# Why does a fourfold crystal have the piezoelectric tensor of a poled ceramic, and what breaks the match?

I model a ferroelectric memory oxide as single-domain tetragonal BaTiO₃ ($a=$ 3.994 Å, $c=$ 4.034 Å at 300 K; compiled values, Wikipedia), taking point group $C_{4v}$ with the polar axis along $z$. Its piezoelectric tensor has the same form as that of a poled ceramic, group $C_{\infty v}$. I pull along $x$ and record the polarization. What are the sign and size of the effect if I

1. turn the load in the $xy$ plane,
2. turn it at fixed strain instead of fixed stress,
3. make the axis threefold,
4. make the axis twofold,
5. spread the polar axes, as in a ceramic?

## Answer

**Conventions.** Take linear response at zero electric field, $P_i=d_{ijk}\sigma_{jk}$, with repeated indices summed, $d_{ijk}=d_{ikj}$ and tension positive. By Neumann's principle a property tensor is invariant under the point group. Every group below contains the mirror $y\to-y$. The load is a uniform uniaxial stress $\sigma$ along the unit vector $\mathbf u=(\cos\varphi,\sin\varphi,0)$.

**Hermann's theorem.** An active rotation by $\phi$ about $z$ leaves $\mathbf e_z$ unchanged and multiplies $\mathbf e_\pm=(\mathbf e_x\pm i\mathbf e_y)/\sqrt2$ by $e^{\mp i\phi}$. A rank-$r$ basis tensor with $N_+$ factors $\mathbf e_+$ and $N_-$ factors $\mathbf e_-$ therefore acquires the phase

$$e^{-im\phi},\qquad m=N_+-N_-,\qquad |m|\le r.$$

Invariance under $\phi=2\pi/n$ requires the coefficient to vanish unless $m$ is a multiple of $n$. For $n>r$ this leaves $m=0$, so the tensor is invariant under every rotation about $z$.

Here $n=4$ and $r=3$. The $m=0$ components are $zzz$, $z{+}{-}$, ${+}{-}z$ and ${-}{+}z$. The mirror exchanges $+$ and $-$ and equates the last two, leaving three constants for both $C_{4v}$ and $C_{\infty v}$. With $\mathbf p$ the unit polar axis, any load direction gives

$$\mathbf P=\sigma\left[d_{31}\,\mathbf p+d_{15}(\mathbf u\cdot\mathbf p)\,\mathbf u+B(\mathbf u\cdot\mathbf p)^2\,\mathbf p\right],\tag{1}$$

where $B=d_{33}-d_{31}-d_{15}$ and, in crystal axes, $d_{33}=d_{zzz}$, $d_{31}=d_{zxx}$, $d_{15}=2d_{xxz}$. The ratio $c/a$ does not enter this form.

Assume $d_{33}=$ 90, $d_{31}=$ −30 and $d_{15}=$ 400 pC/N, and apply $\sigma=$ 10 MPa. All numerical results below belong to this model rather than to BaTiO₃.

### 1. Turn the load

*Prediction:* no effect, since an $m=0$ tensor singles out no direction in the plane.

*Calculation:* with $\mathbf u\cdot\mathbf p=0$, equation (1) gives $P_x=P_y=0$ and $P_z=d_{31}\sigma=$ −0.300 mC/m² at every $\varphi$. This is the baseline.

### 2. Fix the strain

Keep the stress uniaxial, but hold the strain $\varepsilon$ along $\mathbf u$ fixed.

*Prediction:* the compliance now enters. It has $r=4=n$, so $m=\pm4$ survives and the signal can vary with period $\pi/2$. Write $s_{11}=s_{xxxx}$, $s_{12}=s_{xxyy}$, $s_{66}/4=s_{xyxy}$. The load splits into equal biaxial tension $\sigma/2$, a part $\sigma_{xx}=-\sigma_{yy}=\tfrac12\sigma\cos2\varphi$, and a shear $\sigma_{xy}=\tfrac12\sigma\sin2\varphi$. Their compliances are $s_{11}+s_{12}$, $s_{11}-s_{12}$ and $s_{66}/2$. If $s_{66}/2<s_{11}-s_{12}$, the diagonal is stiffer, needs more stress and gives a larger $|P_z|$.

*Calculation:* projecting the three strains on $\mathbf u$ gives

$$s(\varphi)=\frac{s_{11}+s_{12}}2+\frac{s_{11}-s_{12}}2\cos^22\varphi+\frac{s_{66}}4\sin^22\varphi,\qquad P_z=\frac{d_{31}\varepsilon}{s(\varphi)}.$$

Assume $s_{11}=$ 8.0 × 10⁻¹², $s_{12}=$ −2.0 × 10⁻¹² and $s_{66}=$ 1.2 × 10⁻¹¹ Pa⁻¹. The strain $\varepsilon=$ 8.0 × 10⁻⁵ reproduces the baseline at $\varphi=0$. At $\varphi=\pi/4$, $P_z=$ −0.400 mC/m², a magnitude **larger by 33.3 %**. In $C_{\infty v}$ the $m=\pm4$ terms vanish, so this experiment distinguishes the model crystal from a ceramic.

### 3. Make the axis threefold ($C_{3v}$)

Keep the $m=0$ part unchanged.

*Prediction:* $m=\pm3$ is now allowed. It needs three in-plane indices, so $P_z$ is unaffected and an in-plane polarization appears. The load contains the phases $e^{\pm2i\varphi}$. Turning it by $2\pi/3$ must turn $\mathbf P$ by $2\pi/3$, which selects $e^{-2i\varphi}$ for $P_x+iP_y$.

*Calculation:* the mirror leaves one new constant, $g=d_{xxx}=-d_{xyy}=-d_{yxy}$, and

$$P_x+iP_y=g(\sigma_{xx}-\sigma_{yy}-2i\sigma_{xy})=g\sigma e^{-2i\varphi}.$$

For an assumed $g=$ 20 pC/N, the in-plane polarization **rises from zero to 0.200 mC/m²**. It turns opposite to the load and twice as fast.

### 4. Make the axis twofold ($C_{2v}$)

Again keep the $m=0$ part.

*Prediction:* $m=\pm2$ admits the components $z{+}{+}$ and $z{-}{-}$. Thus $P_z$ varies with period $\pi$ about the baseline, with opposite shifts along $x$ and $y$.

*Calculation:* with $d_{zxx}=d_{31}+\delta$ and $d_{zyy}=d_{31}-\delta$,

$$P_z=\sigma(d_{31}+\delta\cos2\varphi).$$

An assumed $\delta=$ 5 pC/N gives −0.250 mC/m² for a load along $x$ and −0.350 mC/m² for a load along $y$. The magnitude **falls and rises, respectively, by 16.7 %**.

### 5. Spread the polar axes

Let the axes of $C_{4v}$ grains fill a cone $\theta\le\Theta$ about $z$ uniformly in solid angle. Assume that each grain carries the applied stress at zero field, and average $\mathbf P$ over the grains.

*Prediction:* by the theorem, a grain's rotation about its own axis drops out. The average has the form (1) with new constants. A tilted grain feels shear in its own axes, and the $d_{15}$ terms of (1) contribute $-d_{15}\sigma(\mathbf u\cdot\mathbf p)^2\cos\theta$ to $P_z$. At small tilt and averaged over azimuth, they shift $P_z$ by $-\tfrac12d_{15}\sigma\theta^2$, while the $d_{33}$ and $d_{31}$ terms shift it by $\tfrac12(d_{33}-2d_{31})\sigma\theta^2$. Since the assumed $d_{15}$ exceeds $d_{33}-2d_{31}$, expect $P_z$ to become more negative for a narrow cone.

*Calculation:* equation (1) gives $P_z=\sigma\cos\theta\,[d_{31}+B(\mathbf u\cdot\mathbf p)^2]$. The azimuthal mean of $(\mathbf u\cdot\mathbf p)^2$ is $\tfrac12\sin^2\theta$, and $\cos\theta$ is uniform between $\cos\Theta$ and 1. Hence

$$\bar d_{31}=\frac{\langle P_z\rangle}{\sigma}=\frac{1+\cos\Theta}{2}\left[d_{31}+\frac B4\sin^2\Theta\right]=d_{31}+\frac{B-d_{31}}4\,\Theta^2+O(\Theta^4).$$

The model has $B-d_{31}=$ −250 pC/N, confirming the predicted sign for a narrow cone. For $\Theta=\pi/4$, $\bar d_{31}=$ −55.5 pC/N and $\langle P_z\rangle=$ −0.555 mC/m² at every $\varphi$, a magnitude **larger by 84.9 %** than the baseline.

The plot below shows $\langle P_z\rangle$ against the cone half-angle $\Theta$ at $\sigma=$ 10 MPa with the assumed $d_{33}$, $d_{31}$ and $d_{15}$, together with its expansion to order $\Theta^2$. The expansion captures the initial growth in magnitude but overestimates it for wide cones. The full average passes through a minimum and then turns back, yet remains more negative than the single-crystal baseline even when the axes fill a hemisphere.

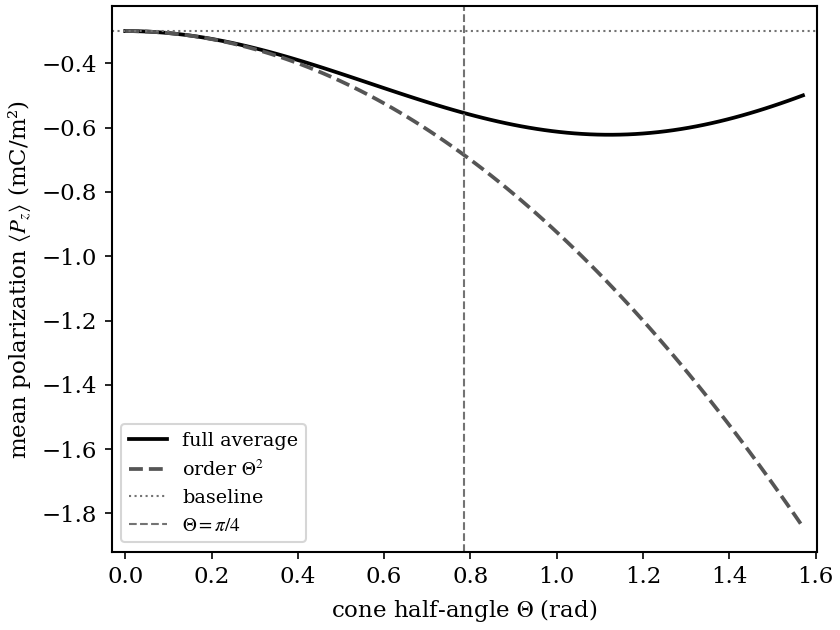

